Dry thickness of a spin-coated polyimide precursor: which line of this derivation is wrong?

QUESTION

A model solution of a polyimide precursor in N-methylpyrrolidone is spun onto a carrier wafer as a bonding layer. The wafer turns at 50 revolutions per second. The solution has these assumed parameters:

• initial solids fraction by volume, c₀ = 0.2
• initial viscosity, η₀ = 2 Pa s
• density, ρ = 1000 kg/m³
• solvent loss by evaporation, e = 50 nm/s (volume per area and time)

I want the dry thickness h_d, meaning the thickness of the solvent-free precursor before cure. The attempt below gives a wrong value. Which line is at fault, and how large is the error?

WRONG ATTEMPT

(W1) At film thickness h, the spinning wafer drives out a net liquid volume per area and time of

  Q = 2ρω²h³/(3η₀).

(W2) The solvent share of this is (1 − c₀)Q. Outflow gives way to evaporation when the two solvent losses are equal:

  (1 − c₀) · 2ρω²h³/(3η₀) = e.

(W3) Solving for h:

  h = [3η₀e / (2(1 − c₀)ρω²)]^(1/3).

(W4) From here on the film only dries, so this is the dry thickness:

  h_d = h = 12.4 µm. ← wrong result

ANSWER

The symptom

Let c₀ go to zero in the result of W4, with η₀, e, ρ and ω held fixed. The claimed dry thickness tends to

  [3η₀e / (2ρω²)]^(1/3),

which is positive. A liquid without any polymer would leave a solid layer behind.

A volume count shows the same fault at finite c₀. When outflow gives way to evaporation, the film holds a polymer volume c₀h per unit area. A solvent-free layer of thickness h would hold a polymer volume h per unit area, which is 1/c₀ times as much. Evaporation of solvent cannot supply the difference.

The faulty line

It is W4. Lines W1 to W3 give the thickness of the film while it still contains the solvent fraction 1 − c₀. That is a wet thickness, and I call it h_w below. W4 says that the film dries from there on, but leaves out the volume lost in drying.

The mended derivation

Premises: the liquid is Newtonian and the film is thin, flat and of uniform thickness. It sticks to the wafer and feels no shear stress at its free surface. Viscous stress balances the centrifugal force; inertia in the rotating frame, the Coriolis force, gravity and capillary forces are left out. Volumes of polymer and solvent add, and e is the same at every radius.

The process is split into two stages. In stage 1 the film starts thicker than h_w and thins by outflow alone, so that its composition and viscosity keep their initial values. Stage 1 ends when the solvent outflow has fallen to e. In stage 2 the film loses solvent by evaporation alone.

Step 1, velocity. With z measured up from the wafer and r from the axis, the radial velocity v obeys

  η₀ ∂²v/∂z² = −ρω²r, with v = 0 at z = 0 and ∂v/∂z = 0 at z = h.

The solution is

  v = (ρω²r/η₀)(hz − z²/2).

Step 2, outflow. Integrating v from z = 0 to z = h gives the volume flow per unit length of circumference:

  q = ρω²r h³/(3η₀).

The net loss per unit area is its radial divergence:

  Q = (1/r) ∂(rq)/∂r = 2ρω²h³/(3η₀).

Q does not depend on r, so a uniform film stays uniform.

Step 3, end of stage 1. Setting (1 − c₀)Q = e gives the wet thickness:

  h_w = [3η₀e / (2(1 − c₀)ρω²)]^(1/3).

Step 4, drying. The film now contains a solvent volume (1 − c₀)h_w per unit area. All of it evaporates and the polymer stays:

  h_d = h_w − (1 − c₀)h_w = c₀h_w.

The dry thickness is therefore

  h_d = c₀ [3η₀e / (2(1 − c₀)ρω²)]^(1/3).

It goes to zero with c₀ at fixed η₀, so the symptom is gone.

The dry thickness claimed in W4 is compared with the mended one as c₀ varies, with η₀ = 2 Pa s, e = 50 nm/s, ρ = 1000 kg/m³ and 50 revolutions per second held fixed. At c₀ = 0 the wrong curve still stands at 11.5 µm, while the mended curve starts from zero.

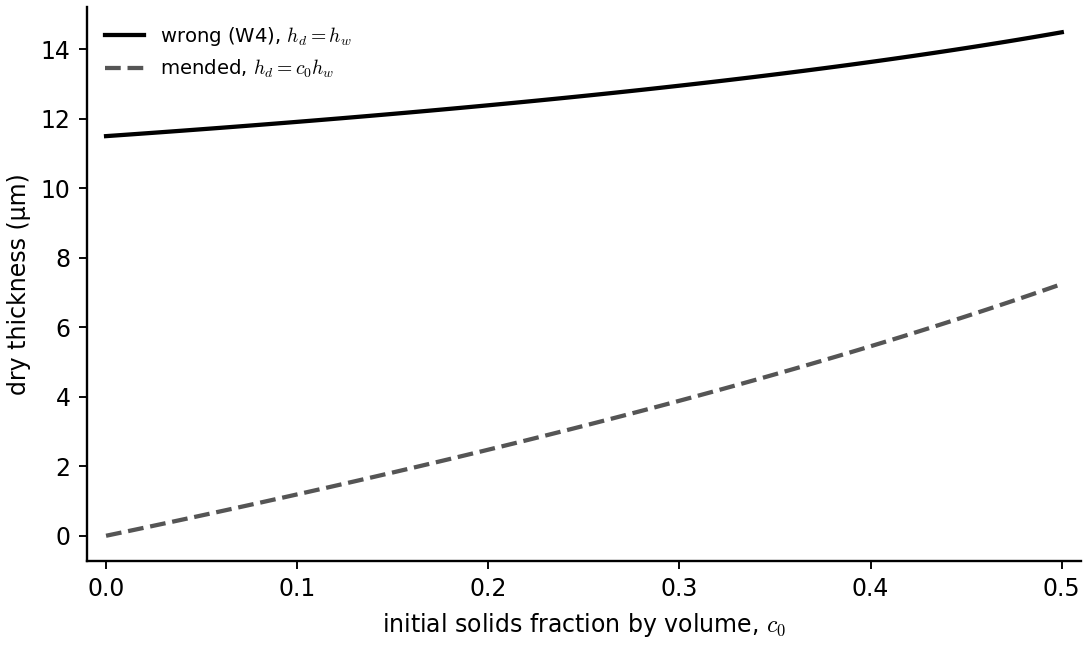

The size of the error

The angular speed is ω = 2π × 50 s⁻¹ = 314 rad/s. With the assumed parameters of the model solution:

  wet thickness, h_w = 12.4 µm
  dry thickness, h_d = 2.48 µm

The wrong attempt overstates the dry layer by 9.91 µm, or 400 % of the correct value. The ratio of the wrong answer to the right one is

  h_w/h_d = 1/c₀ = 5.

This ratio contains neither ω nor η₀, e or ρ. At fixed c₀, η₀, e and ρ, both thicknesses scale as ω^(−2/3), so a check of the spin-speed exponent cannot reveal the slip. The polymer volume count can.